\section{The enthalpy--entropy window for two-step redox splitting}

A two-step cycle splits $\mathrm{H_2O}$ or $\mathrm{CO_2}$ with an oxide that loses oxygen at a high temperature $T_H$ and takes it back from the gas at a lower temperature $T_L$. The problems below find which reduction enthalpies and entropies permit both steps, and then apply the result to a model of $\mathrm{La}_{1-x}\mathrm{Sr}_x\mathrm{MnO}_{3-\delta}$.

\paragraph{Conventions.} All molar reaction quantities refer to one mole of oxygen atoms transferred. Gases are ideal, $p^\circ=$ 100 kPa is the standard pressure, and $P=p_{\mathrm{O_2}}/p^\circ$ is the reduced oxygen pressure during reduction. The pair $(\mathrm{Y},\mathrm{YO})$ stands for $(\mathrm{H_2},\mathrm{H_2O})$ or $(\mathrm{CO},\mathrm{CO_2})$, and $r=p_{\mathrm Y}/p_{\mathrm{YO}}$ is the product ratio during reoxidation. The Gibbs energy of the solid is taken as independent of pressure. A step is called permitted if its reaction Gibbs energy is negative or zero; zero marks equilibrium.

\subsection*{Problem 1: The reduction limit}

An oxide has the molar Gibbs energy $g(\delta,T)$ per formula unit, where $\delta$ counts the missing oxygen atoms. Find the condition for further oxygen release at $T_H$.

\paragraph{Solution.} Releasing $d\delta$ moles of oxygen atoms forms $d\delta/2$ moles of $\mathrm{O_2}$. The total Gibbs energy changes by
\begin{equation}
dG=\left(\frac{\partial g}{\partial\delta}+\frac12\mu_{\mathrm{O_2}}\right)d\delta,
\qquad
\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}(T)+RT\ln P .
\end{equation}
Define the reduction enthalpy $\Delta h$ and entropy $\Delta s$ with the released oxygen in its standard state:
\begin{equation}
\Delta h-T\Delta s=\frac{\partial g}{\partial\delta}+\frac12\mu^\circ_{\mathrm{O_2}}(T).
\label{eq:def}
\end{equation}
Both may depend on $\delta$. At fixed $\delta$ they are taken to have the same values at $T_L$ and $T_H$. Reduction is then permitted if
\begin{equation}
\Delta h-T_H\Delta s+B\le 0,\qquad B=\frac{RT_H}{2}\ln P .
\label{eq:red}
\end{equation}
For $P<1$ the term $B$ is negative, so a low oxygen pressure favours reduction.

\subsection*{Problem 2: The reoxidation limit}

The reduced oxide meets a mixture of YO and Y at $T_L$. Find the condition for oxygen uptake.

\paragraph{Solution.} Uptake of one mole of oxygen atoms from YO is the sum of two reactions. The first is the dissociation
\begin{equation}
\mathrm{YO}\rightarrow\mathrm{Y}+\tfrac12\mathrm{O_2},
\end{equation}
with standard Gibbs energy $\Delta g_D(T)$. The second is the reverse of oxide reduction, with standard Gibbs energy $-(\Delta h-T_L\Delta s)$. The oxygen cancels in the sum, so the pressures enter through $r$ alone:
\begin{equation}
\Delta g_{\mathrm{ox}}=-(\Delta h-T_L\Delta s)+\Delta g_D(T_L)+RT_L\ln r .
\end{equation}
Requiring $\Delta g_{\mathrm{ox}}\le0$ gives
\begin{equation}
\Delta h-T_L\Delta s\ge A,\qquad A=\Delta g_D(T_L)+RT_L\ln r .
\label{eq:ox}
\end{equation}
A small product ratio lowers $A$ and makes uptake easier.

\subsection*{Problem 3: The window}

(a) Find the smallest $\Delta s$ for which some $\Delta h$ permits both steps at the same $\delta$, with $T_H>T_L$. (b) Find the smallest permitted $\Delta h$. (c) Evaluate both limits for $T_H=$ 1700 K, $T_L=$ 1100 K, an oxygen pressure of 1 Pa and $r=$ 0.01.

\paragraph{Solution.} (a) Conditions \eqref{eq:red} and \eqref{eq:ox} bound the enthalpy from both sides:
\begin{equation}
T_L\Delta s+A\le\Delta h\le T_H\Delta s-B .
\label{eq:window}
\end{equation}
The width of this interval is $(T_H-T_L)\Delta s-(A+B)$. It is nonnegative if and only if
\begin{equation}
\boxed{\;\Delta s\ge\Delta s_{\min}=
\frac{\Delta g_D(T_L)+RT_L\ln r+\tfrac12RT_H\ln P}{T_H-T_L}\;}
\label{eq:smin}
\end{equation}
This entropy condition is necessary. The pair $(\Delta h,\Delta s)$ must also lie inside \eqref{eq:window}, which is a wedge in the plane of $\Delta s$ and $\Delta h$.

(b) The lower bound in \eqref{eq:window} rises with $\Delta s$, so the smallest enthalpy lies at the tip of the wedge:
\begin{equation}
\Delta h_{\min}=T_L\Delta s_{\min}+A=\frac{T_HA+T_LB}{T_H-T_L}.
\label{eq:hmin}
\end{equation}

(c) Let the dissociation energy have the linear form $\Delta g_D=h_D-Ts_D$. The assumed parameters are $h_D=$ 250 kJ/mol and $s_D=$ 55 J/(mol K) for model steam, and $h_D=$ 280 kJ/mol and $s_D=$ 85 J/(mol K) for model carbon dioxide. Equations \eqref{eq:smin} and \eqref{eq:hmin} give:

\begin{center}
\begin{tabular}{lccc}
\hline
Oxidant & $\Delta g_D(T_L)$ & $\Delta s_{\min}$ & $\Delta h_{\min}$\\
 & kJ/mol & J/(mol K) & kJ/mol\\
\hline
model $\mathrm{H_2O}$ & 189.5 & 110.0 & 268.4\\
model $\mathrm{CO_2}$ & 186.5 & 105.0 & 259.9\\
\hline
\end{tabular}
\end{center}

A tenfold cut in $P$ lowers $\Delta s_{\min}$ by $RT_H\ln10/[2(T_H-T_L)]=$ 27.1 J/(mol K). A tenfold cut in $r$ lowers it by $RT_L\ln10/(T_H-T_L)=$ 35.1 J/(mol K). The second effect is the larger one whenever $T_H<2T_L$.

The two limiting lines cross at $(\Delta s_{\min},\Delta h_{\min})$, and the permitted wedge opens between them to the right of this point. They are the bounds on $\Delta h$ in \eqref{eq:window}, plotted against $\Delta s$ for model steam at $T_H=$ 1700 K, $T_L=$ 1100 K, an oxygen pressure of 1 Pa and $r=$ 0.01. Reduction is permitted on and below the steeper line, reoxidation on and above the other.

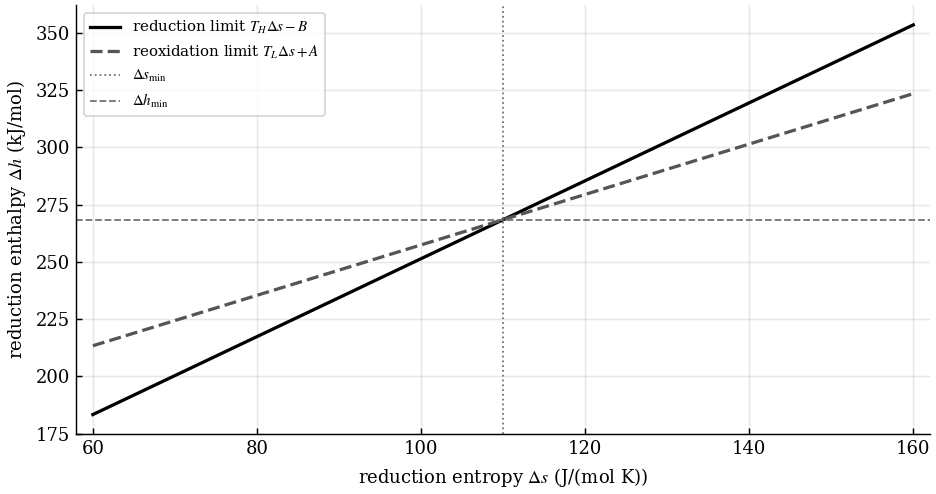

\subsection*{Problem 4: Reduction entropy of a model manganite}

Treat $\mathrm{La}_{1-x}\mathrm{Sr}_x\mathrm{MnO}_{3-\delta}$ with formal charges $\mathrm{La}^{3+}$, $\mathrm{Sr}^{2+}$ and $\mathrm{O}^{2-}$, and with manganese as $\mathrm{Mn}^{3+}$ and $\mathrm{Mn}^{4+}$. Vacancies mix randomly on the oxygen sites, and the two manganese charges mix randomly on the manganese sites. The rest of the reduction entropy, $\Delta s_0$, and the enthalpy $\Delta h$ do not depend on $\delta$. Find $\Delta s(\delta)$ for $0<x<1$ and $0<\delta<x/2$.

\paragraph{Solution.} Charge balance fixes the mean manganese charge $n$:
\begin{equation}
3(1-x)+2x+n=2(3-\delta)\quad\Rightarrow\quad n=3+x-2\delta .
\end{equation}
The fraction of $\mathrm{Mn}^{4+}$ is therefore $c=x-2\delta$, and each vacancy turns two $\mathrm{Mn}^{4+}$ into $\mathrm{Mn}^{3+}$. Counting the arrangements on three oxygen sites and one manganese site per formula unit, with Stirling's formula for a large crystal, gives
\begin{equation}
\frac{S_{\mathrm{conf}}}{R}=3\ln3-\delta\ln\delta-(3-\delta)\ln(3-\delta)-c\ln c-(1-c)\ln(1-c).
\end{equation}
The arrangement of La and Sr does not change with $\delta$ and is left out of $S_{\mathrm{conf}}$. Since $dc/d\delta=-2$, differentiation yields
\begin{equation}
\Delta s(\delta)=\Delta s_0-R\ln Q(\delta),\qquad
Q(\delta)=\frac{\delta\,(1-x+2\delta)^2}{(3-\delta)(x-2\delta)^2}.
\label{eq:sdelta}
\end{equation}
Its slope,
\begin{equation}
\frac{d\Delta s}{d\delta}=-R\left[\frac1\delta+\frac1{3-\delta}+\frac4{x-2\delta}+\frac4{1-x+2\delta}\right],
\end{equation}
is negative. The entropy falls from $+\infty$ at $\delta\to0$ to $-\infty$ at $\delta\to x/2$, so it takes each real value once.

\subsection*{Problem 5: The window applied to the manganite}

Use $x=$ 0.4, the conditions of Problem 3, and the assumed model parameters $\Delta h=$ 300 kJ/mol and $\Delta s_0=$ 100 J/(mol K). (a) When does a cycle exist? (b) How much Y does it yield per formula unit? (c) Which product ratio ends the cycle, and how much YO does a closed charge require?

\paragraph{Solution.} (a) Equality in \eqref{eq:red} defines the composition $\delta_H$ at which reduction stops, and equality in \eqref{eq:ox} defines the composition $\delta_L$ at which reoxidation stops:
\begin{equation}
\Delta s(\delta_H)=\frac{\Delta h+B}{T_H},\qquad
\Delta s(\delta_L)=\frac{\Delta h-A}{T_L}.
\label{eq:ends}
\end{equation}
Because $\Delta s$ falls with $\delta$, reduction runs for $\delta<\delta_H$ and reoxidation for $\delta>\delta_L$. A cycle with nonzero yield requires $\delta_L<\delta_H$, hence $\Delta s(\delta_L)>\Delta s(\delta_H)$. The difference is
\begin{equation}
\Delta s(\delta_L)-\Delta s(\delta_H)=\left(\frac1{T_L}-\frac1{T_H}\right)(\Delta h-\Delta h_{\min}).
\label{eq:span}
\end{equation}
The cycle therefore exists if and only if $\Delta h>\Delta h_{\min}$. The assumed $\Delta h$ exceeds both values of $\Delta h_{\min}$ in the table of Problem 3, so the model manganite can split both model gases.

For steam, \eqref{eq:ends} gives $\Delta s(\delta_H)=$ 128.6 J/(mol K) and $\Delta s(\delta_L)=$ 138.7 J/(mol K). Both exceed $\Delta s_{\min}$, as \eqref{eq:smin} demands.

(b) Inserting \eqref{eq:sdelta} into \eqref{eq:ends} gives
\begin{align}
\ln Q(\delta_H)&=\frac{\Delta s_0}{R}-\frac{\Delta h}{RT_H}-\frac12\ln P,\\
\ln Q(\delta_L)&=\frac{\Delta s_0}{R}-\frac{\Delta h-\Delta g_D(T_L)}{RT_L}+\ln r .
\end{align}
Each equation has one root between $0$ and $x/2$. The reduction end point is $\delta_H=$ 0.0268 for both oxidants. Each oxygen atom taken up releases one molecule of Y, so the yield is $\delta_H-\delta_L$ moles of Y per mole of formula units.

(c) At the limiting ratio $r_{\max}$ the two end points coincide, so $\Delta h=\Delta h_{\min}$. Solving \eqref{eq:hmin} for the ratio gives
\begin{equation}
\ln r_{\max}=\frac{\Delta h\,(1-T_L/T_H)-\Delta g_D(T_L)}{RT_L}-\frac12\ln P .
\label{eq:rmax}
\end{equation}
The cycle exists for $r<r_{\max}$. Neither $\Delta s_0$ nor $x$ enters this limit.

\begin{center}
\begin{tabular}{lccc}
\hline
Oxidant & $\delta_L$ & $\delta_H-\delta_L$ & $r_{\max}$\\
\hline
model $\mathrm{H_2O}$ & 0.0105 & 0.0162 & 0.0338\\
model $\mathrm{CO_2}$ & 0.0079 & 0.0188 & 0.0470\\
\hline
\end{tabular}
\end{center}

The model carbon dioxide has the smaller $\Delta g_D(T_L)$, which lowers $Q(\delta_L)$ and raises the yield. Both limiting ratios lie below one, so a gas with equal pressures of Y and YO cannot reoxidise the oxide left by the reduction step.

Now let the reduced oxide equilibrate at constant temperature and pressure with a closed charge of pure YO, and let the gas contain no species other than YO and Y. If $m$ moles of YO are supplied per mole of formula units, the final ratio is
\begin{equation}
r=\frac{\delta_H-\delta_L}{m-(\delta_H-\delta_L)}
\quad\Rightarrow\quad
\frac{m}{\delta_H-\delta_L}=1+\frac1r .
\end{equation}
At $r=$ 0.01 the charge is 101 moles of YO per mole of Y. Since $r<r_{\max}$, every such cycle with model steam needs more than $1+1/r_{\max}=$ 30.6 moles of steam per mole of hydrogen.